\section{Bloch-to-N\'eel transition driven by interfacial DMI}

\subsection{Model and statement of the result}

Consider a ferromagnetic layer in the $xy$ plane between two different materials, as the cobalt layer lies in a Pt/Co/AlO$_x$ stack. The layer is infinite in its plane, and there is no applied field, current or thermal noise. The magnetisation $M_s\mathbf m$ has fixed magnitude $M_s$. The unit vector $\mathbf m$ is uniform across the thickness and along $y$, so a domain wall is straight and has its normal along $x$. With a prime for $\partial/\partial x$, the energy per unit volume is taken to be
\begin{equation}
w=A|\mathbf m'|^2+K(1-m_z^2)+K_D\,m_x^2+D\,(m_x m_z'-m_z m_x').
\label{eq:bn-w}
\end{equation}
Here $A>0$ is the exchange stiffness, and $K>0$ is the effective perpendicular anisotropy, which includes the thin-film demagnetising contribution $-\mu_0M_s^2/2$. The constant $K_D>0$ represents, as a local anisotropy, the magnetostatic cost of the volume charge $-M_s m_x'$ in the wall. The constant $D$, in J/m$^2$, is the interfacial Dzyaloshinskii--Moriya interaction (DMI) averaged over the thickness, and Eq.~\eqref{eq:bn-w} fixes its sign convention.

Writing $\mathbf m=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ gives
\begin{equation}
\begin{split}
w={}&A\left(\theta'^2+\sin^2\theta\,\phi'^2\right)+\left(K+K_D\cos^2\phi\right)\sin^2\theta\\
&-D\left(\theta'\cos\phi-\sin\theta\cos\theta\sin\phi\;\phi'\right).
\end{split}
\label{eq:bn-wang}
\end{equation}
The energy per unit wall area is $\sigma=\int w\,dx$. We treat a single up-to-down wall, $\theta(-\infty)=0$ and $\theta(+\infty)=\pi$, with $\mathbf m'\to0$ in both domains. The wall angle $\phi$ is measured from the wall normal: $\phi=\pm\pi/2$ is a Bloch wall, and $\phi=0$ and $\phi=\pi$ are the N\'eel walls of the two chiralities. Define
\begin{equation}
\Delta=\sqrt{\frac AK},\quad \sigma_0=4\sqrt{AK},\quad \kappa=\frac{K_D}{K},\quad D_c=\frac{4\Delta K_D}{\pi},\quad u=\frac{D}{D_c}.
\label{eq:bn-defs}
\end{equation}
We shall show in two ways that, to leading order in $\kappa$ at fixed $u$, the stable wall has
\begin{equation}
\cos\phi=
\begin{cases}
\dfrac{\pi D}{4\Delta K_D}, & |D|<D_c,\\[2ex]
\operatorname{sgn}D, & |D|\ge D_c.
\end{cases}
\label{eq:bn-result}
\end{equation}

\subsection{First derivation: minimising the wall energy}

Restrict the competition to walls in which $\phi$ does not depend on $x$, and leave $\theta(x)$ free. With $K_\phi=K+K_D\cos^2\phi$, Eq.~\eqref{eq:bn-wang} gives
\begin{equation}
\sigma=\int_{-\infty}^{\infty}\left(A\theta'^2+K_\phi\sin^2\theta\right)dx-D\cos\phi\int_{-\infty}^{\infty}\theta'\,dx .
\end{equation}
The last integral equals $\pi$ by the boundary conditions, so at given $\phi$ the DMI does not affect the profile. In the first integral, complete the square:
\begin{equation}
A\theta'^2+K_\phi\sin^2\theta=\left(\sqrt A\,\theta'-\sqrt{K_\phi}\,\sin\theta\right)^2+2\sqrt{AK_\phi}\;\theta'\sin\theta .
\end{equation}
Since $\int\theta'\sin\theta\,dx=2$,
\begin{equation}
\sigma=4\sqrt{AK_\phi}-\pi D\cos\phi+\int_{-\infty}^{\infty}\left(\sqrt A\,\theta'-\sqrt{K_\phi}\,\sin\theta\right)^2dx .
\label{eq:bn-square}
\end{equation}
The remaining integral is non-negative. It vanishes when $\theta'=\sin\theta/\Delta_\phi$ with $\Delta_\phi=\sqrt{A/K_\phi}$, that is, for
\begin{equation}
\theta(x)=2\arctan\exp\frac{x-x_0}{\Delta_\phi},
\label{eq:bn-profile}
\end{equation}
where the position $x_0$ is arbitrary. The least energy at given $\phi$ is therefore
\begin{equation}
\tilde\sigma(\phi)=\sigma_0\sqrt{1+\kappa\cos^2\phi}-\pi D\cos\phi .
\label{eq:bn-full}
\end{equation}
Expanding the root to first order in $\kappa$ and using $\sigma_0\kappa/2=2\Delta K_D$ gives
\begin{equation}
\sigma(\phi)=\sigma_0+2\Delta K_D\cos^2\phi-\pi D\cos\phi .
\label{eq:bn-sigma}
\end{equation}
By Taylor's theorem, this exceeds $\tilde\sigma$ by at most $\sigma_0\kappa^2/8$. The magnetostatic term is quadratic in $\cos\phi$ and favours the Bloch wall. The DMI term is linear, so any nonzero $D$ moves the minimum away from $\cos\phi=0$.

Because $\pi D=4\Delta K_D u$, Eq.~\eqref{eq:bn-sigma} can be written
\begin{equation}
\sigma(\phi)=\sigma_0-2\Delta K_D u^2+2\Delta K_D(\cos\phi-u)^2 .
\end{equation}
The minimum lies where $\cos\phi$ is closest to $u$ within the interval $[-1,1]$. For $|u|<1$ this is $\cos\phi=u$, reached by the two degenerate canted walls $\phi=\pm\arccos u$. For $|u|\ge1$ it is the end point $\cos\phi=\operatorname{sgn}u$, a N\'eel wall whose chirality is set by the sign of $D$. This is Eq.~\eqref{eq:bn-result}.

The minimisation over the wall angle can be followed in the figure, which shows the energy of Eq.~\eqref{eq:bn-sigma} in the form $(\sigma-\sigma_0)/(2\Delta K_D)=\cos^2\phi-2u\cos\phi$ for four values of $u$. The two Bloch minima at $\phi=\pm\pi/2$ for $u=0$ move inwards to $\pm\pi/3$ at $u=1/2$ and merge into one flat minimum at $\phi=0$ when $u=1$. At $u=3/2$ this N\'eel minimum is deeper but stays in place, while the wall of opposite chirality, $\phi=\pm\pi$, is a maximum that rises with $u$.

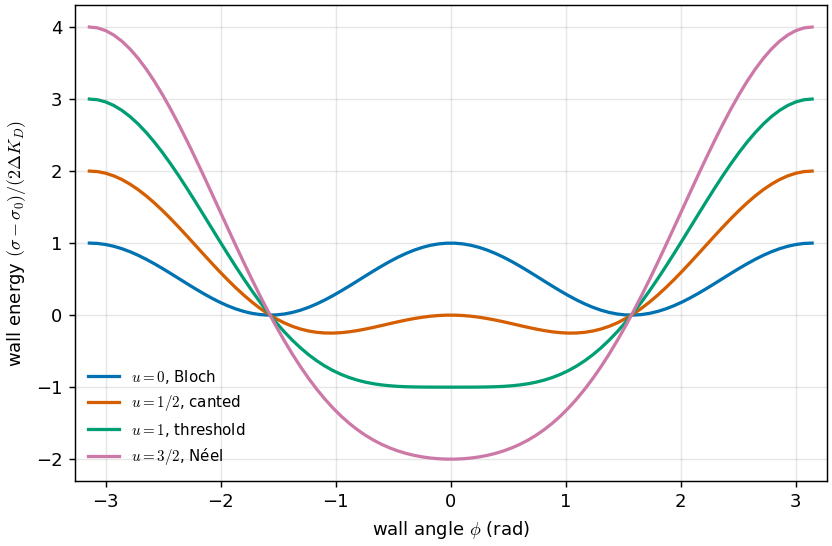

The minimum energy is
\begin{equation}
\sigma_{\min}=
\begin{cases}
\sigma_0-\dfrac{\pi^2D^2}{8\Delta K_D}, & |D|<D_c,\\[2ex]
\sigma_0+2\Delta K_D-\pi|D|, & |D|\ge D_c.
\end{cases}
\end{equation}
Both $\sigma_{\min}$ and its slope with respect to $D$ are continuous at $D_c$, while the second derivative jumps from $-\pi^2/(4\Delta K_D)$ to zero. The transition is thus continuous: as $u\to1$ from below, the two canted walls merge according to $\phi\simeq\pm\sqrt{2(1-u)}$.

\subsection{Second derivation: solvability of the equation of motion}

This route starts from the local torques and uses neither a trial wall nor the value of its energy. Let the magnetisation obey the Landau--Lifshitz--Gilbert equation
\begin{equation}
\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m,\qquad
\mathbf B=-\frac1{M_s}\frac{\delta\sigma}{\delta\mathbf m},
\end{equation}
with gyromagnetic ratio $\gamma>0$ and damping $\alpha>0$. Its components along the directions of increasing $\theta$ and $\phi$ are
\begin{align}
\partial_t\theta+\alpha\sin\theta\,\partial_t\phi&=-\frac{\gamma}{M_s\sin\theta}\frac{\delta\sigma}{\delta\phi},\\
\sin\theta\,\partial_t\phi-\alpha\,\partial_t\theta&=\frac{\gamma}{M_s}\frac{\delta\sigma}{\delta\theta}.
\end{align}
For arbitrary $\theta(x)$ and $\phi(x)$, Eq.~\eqref{eq:bn-wang} has the variational derivatives
\begin{align}
\frac{\delta\sigma}{\delta\phi}&=-2A\left(\sin^2\theta\,\phi'\right)'+2\sin^2\theta\sin\phi\left(D\theta'-K_D\cos\phi\right),
\label{eq:bn-dphi}\\
\frac{\delta\sigma}{\delta\theta}&=-2A\theta''+2\left(K+K_D\cos^2\phi+A\phi'^2\right)\sin\theta\cos\theta-2D\sin^2\theta\sin\phi\;\phi' .
\label{eq:bn-dtheta}
\end{align}
Introduce $\xi=x/\Delta$ and $\tau=2\gamma K_Dt/M_s$, and denote derivatives with respect to them by subscripts. Since $D/(K\Delta)=4\kappa u/\pi$, the equations of motion become
\begin{align}
\kappa\left(\sin\theta\,\theta_\tau+\alpha\sin^2\theta\,\phi_\tau\right)
&=\left(\sin^2\theta\,\phi_\xi\right)_\xi-\kappa\sin^2\theta\sin\phi\left(\frac{4u}{\pi}\theta_\xi-\cos\phi\right),
\label{eq:bn-eom1}\\
\kappa\left(\sin\theta\,\phi_\tau-\alpha\theta_\tau\right)
&=-\theta_{\xi\xi}+\left(1+\kappa\cos^2\phi+\phi_\xi^2\right)\sin\theta\cos\theta-\frac{4\kappa u}{\pi}\sin^2\theta\sin\phi\;\phi_\xi .
\label{eq:bn-eom2}
\end{align}
We seek solutions $\theta=\theta_0+\kappa\theta_1+\dots$ and $\phi=\phi_0+\kappa\phi_1+\dots$ at fixed $u$ and $\alpha$.

\paragraph{Zeroth order.}
Equation~\eqref{eq:bn-eom1} says that $\sin^2\theta_0\,\phi_{0,\xi}$ is independent of $\xi$. This quantity equals $m_x\partial_\xi m_y-m_y\partial_\xi m_x$, which vanishes in the domains, so $\phi_0$ depends on $\tau$ alone. Equation~\eqref{eq:bn-eom2} then reduces to $\theta_{0,\xi\xi}=\sin\theta_0\cos\theta_0$, whose first integral under the boundary conditions is $\theta_{0,\xi}^2=\sin^2\theta_0$. With $\zeta=\xi-q(\tau)$ and $s=\operatorname{sech}\zeta$, the solution is
\begin{equation}
\theta_0=2\arctan e^{\zeta},\qquad \theta_{0,\xi}=\sin\theta_0=s,\qquad \cos\theta_0=-\tanh\zeta .
\end{equation}
The position $q$ and the angle $\phi_0$ are undetermined at this order.

\paragraph{First order.}
Let a dot denote $d/d\tau$, so that $\theta_{0,\tau}=-\dot q\,s$. The terms linear in $\kappa$ give
\begin{align}
\left(s^2\phi_{1,\zeta}\right)_\zeta&=s^2\left(\alpha\dot\phi_0-\dot q\right)+\sin\phi_0\left(\frac{4u}{\pi}s^3-s^2\cos\phi_0\right),
\label{eq:bn-first1}\\
L\theta_1&=s\left(\dot\phi_0+\alpha\dot q\right)+\cos^2\phi_0\;s\tanh\zeta ,
\label{eq:bn-first2}
\end{align}
where
\begin{equation}
L=-\frac{d^2}{d\zeta^2}+1-2\operatorname{sech}^2\zeta,\qquad Ls=0 .
\label{eq:bn-L}
\end{equation}
Each equation has a solvability condition. The left side of Eq.~\eqref{eq:bn-first1} integrates to zero over the whole line, because $s^2\phi_{1,\zeta}$ vanishes in the domains. The left side of Eq.~\eqref{eq:bn-first2} is orthogonal to $s$, because $L$ is self-adjoint and $Ls=0$. With $\int s^2d\zeta=2$, $\int s^3d\zeta=\pi/2$ and $\int s^2\tanh\zeta\,d\zeta=0$, the two conditions read
\begin{equation}
\alpha\dot\phi_0-\dot q=\sin\phi_0\,(\cos\phi_0-u),\qquad \dot\phi_0+\alpha\dot q=0 .
\label{eq:bn-solv}
\end{equation}
They are also sufficient, for when they hold the first-order equations are solved by
\begin{align}
\theta_1&=\tfrac12\cos^2\phi_0\;\zeta\operatorname{sech}\zeta,\\
\phi_{1,\zeta}&=u\sin\phi_0\left[\frac2\pi\left(\sinh\zeta+\cosh^2\zeta\,\arctan\sinh\zeta\right)-\sinh\zeta\cosh\zeta\right].
\label{eq:bn-twist}
\end{align}
The bracket tends to $\pm\frac12$ as $\zeta\to\pm\infty$, so both corrections to $\mathbf m$, namely $\theta_1$ and $s\phi_1$, decay in the domains. Choosing $\phi_1=0$ at $\zeta=0$ makes $\phi_0$ the angle at the wall centre.

\paragraph{Fixed points and stability.}
Eliminating $\dot q$ from Eq.~\eqref{eq:bn-solv} gives
\begin{equation}
\dot\phi_0=\frac{\alpha}{1+\alpha^2}\,f(\phi_0),\qquad f(\phi_0)=\sin\phi_0\,(\cos\phi_0-u).
\label{eq:bn-flow}
\end{equation}
Since $\dot q=-\dot\phi_0/\alpha$, the wall is at rest where $f=0$. Such a point attracts if the slope $df/d\phi_0=\cos2\phi_0-u\cos\phi_0$ is negative, and repels if it is positive. The slopes are
\begin{equation}
\frac{df}{d\phi_0}=
\begin{cases}
1-u, & \phi_0=0,\\
1+u, & \phi_0=\pi,\\
u^2-1, & \cos\phi_0=u .
\end{cases}
\end{equation}
For $|u|<1$ both N\'eel walls repel and the canted walls attract. For $u>1$ no canted wall exists, $\phi_0=0$ attracts and $\phi_0=\pi$ repels; for $u<-1$ these roles are exchanged. At $u=1$ one has $f\simeq-\phi_0^3/2$, so $\phi_0=0$ still attracts, and the same holds for $\phi_0=\pi$ at $u=-1$. The attracting states are those of Eq.~\eqref{eq:bn-result}.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes rest on Eq.~\eqref{eq:bn-w}: a continuum of fixed $M_s$, a single straight wall far from any edge, and magnetostatics represented by local terms with constant $K$ and $K_D$. Stability in both refers to perturbations that depend on $x$ alone.

\paragraph{The energy route.}
It assumes that the wall takes the state of least energy and that $\phi$ is uniform. It needs no equation of motion and no condition on the size of $D$. The uniformity is a restriction: by Eq.~\eqref{eq:bn-dphi}, a static wall with uniform $\phi$ and $\sin\phi\ne0$ requires $D\theta'=K_D\cos\phi$ at every $x$, which the profile \eqref{eq:bn-profile} cannot satisfy when $D\neq0$. The minimum of Eq.~\eqref{eq:bn-full} is thus a variational upper bound on the wall energy.

The further assumption $\kappa\ll1$ enters in passing to Eq.~\eqref{eq:bn-sigma}, and it can be dropped. Equation~\eqref{eq:bn-full} is convex in $\cos\phi$ and is stationary at $\cos\phi=\pi D/(4\Delta_\phi K_D)$, which is the first line of Eq.~\eqref{eq:bn-result} with the angle-dependent width. Solving for the angle and setting $|\cos\phi|=1$ gives the threshold $D_N$ within this family of walls:
\begin{equation}
\cos\phi=\frac{u}{\sqrt{1-\kappa u^2}},\qquad
D_N=\frac{4\Delta_NK_D}{\pi},\qquad \Delta_N=\frac{\Delta}{\sqrt{1+\kappa}} .
\end{equation}

\paragraph{The dynamical route.}
It assumes Gilbert dynamics with $\alpha>0$, motion on the slow time scale $\tau$, and a regular expansion in $\kappa$ at fixed $u$. Both $\kappa$ and $|D|/\sqrt{AK}=4\kappa|u|/\pi$ are therefore taken to be small. The uniformity of $\phi$ is derived at zeroth order, and Eq.~\eqref{eq:bn-twist} gives the first-order twist that the energy route omits. At given $A$, $K$, $K_D$ and $D$, the constants $\alpha$, $\gamma$ and $M_s$ enter Eq.~\eqref{eq:bn-flow} through its prefactor and the time scale $\tau$, so they set the rate of relaxation and drop out of the fixed points. The two routes select the same walls because $f=-(d\sigma/d\phi)/(4\Delta K_D)$, so the flow \eqref{eq:bn-flow} descends the energy \eqref{eq:bn-sigma}.

\paragraph{The N\'eel wall without either restriction.}
For strong DMI, the stability of the N\'eel wall can be tested with neither uniform $\phi$ nor small parameters. Take $D\ge0$; the case $D<0$ follows from $m_x\to-m_x$. The wall with $\phi=0$ and the profile \eqref{eq:bn-profile} of width $\Delta_N$ makes Eqs.~\eqref{eq:bn-dphi} and \eqref{eq:bn-dtheta} vanish for every $D$. Changes of $\theta$ cannot lower its energy, by Eq.~\eqref{eq:bn-square}, and they do not couple to $\phi$ at second order, because $w$ is even in $\phi$. For small $\phi(x)$, put $\zeta=(x-x_0)/\Delta_N$ and $\eta=\phi\operatorname{sech}\zeta$. Expanding Eq.~\eqref{eq:bn-wang} and integrating by parts gives
\begin{equation}
\begin{split}
\delta\sigma&=\int\sin^2\theta\left[A\phi'^2+(D\theta'-K_D)\phi^2\right]dx\\
&=\frac{A}{\Delta_N}\int\eta\left[L-\frac{\kappa}{1+\kappa}+b\operatorname{sech}\zeta\right]\eta\,d\zeta,
\qquad b=\frac{D\Delta_N}{A}.
\end{split}
\end{equation}
This form increases with $D$. It is negative at $D=0$ for $\eta=\operatorname{sech}\zeta$, and by Eq.~\eqref{eq:bn-L} it is positive for every nonzero $\eta$ once $b\ge2$. Hence there is a single threshold $D_*$ above which the N\'eel wall is locally stable. For $\eta=\operatorname{sech}\zeta$ the form changes sign at $D_N$, so $D_*\ge D_N$. The threshold is $D_*=-\mu A/\Delta_N$, where $\mu$ is the lowest eigenvalue of
\begin{equation}
\left[L-\frac{\kappa}{1+\kappa}\right]\eta=\mu\,\eta\operatorname{sech}\zeta .
\label{eq:bn-eig}
\end{equation}

\paragraph{Effect of the assumptions in a model film.}
For a model of a Pt/Co/AlO$_x$ type stack, assume $A=15$ pJ/m, $K=600$ kJ/m$^3$ and $K_D=30$ kJ/m$^3$; the numbers that follow belong to this model. Then $\kappa=0.050$, $\Delta=5$ nm and $\sigma_0=12$ mJ/m$^2$. The leading-order threshold is $D_c=0.1910$ mJ/m$^2$, and the uniform-angle threshold is $D_N=0.1864$ mJ/m$^2$. Numerical diagonalisation of Eq.~\eqref{eq:bn-eig} gives $D_*=0.1867$ mJ/m$^2$, so $D_c$ exceeds $D_*$ by 2.3\,\%.

For an assumed weak DMI of $D=0.1$ mJ/m$^2$, Eq.~\eqref{eq:bn-result} gives canted walls with $\cos\phi=0.524$, or $\phi=\pm1.02$ rad. An assumed strong DMI of $D=1.5$ mJ/m$^2$ corresponds to $u=7.85$ and lies above $D_*$. The N\'eel wall with $\phi=0$ is then stable, and its energy from Eq.~\eqref{eq:bn-full} is $7.58$ mJ/m$^2$.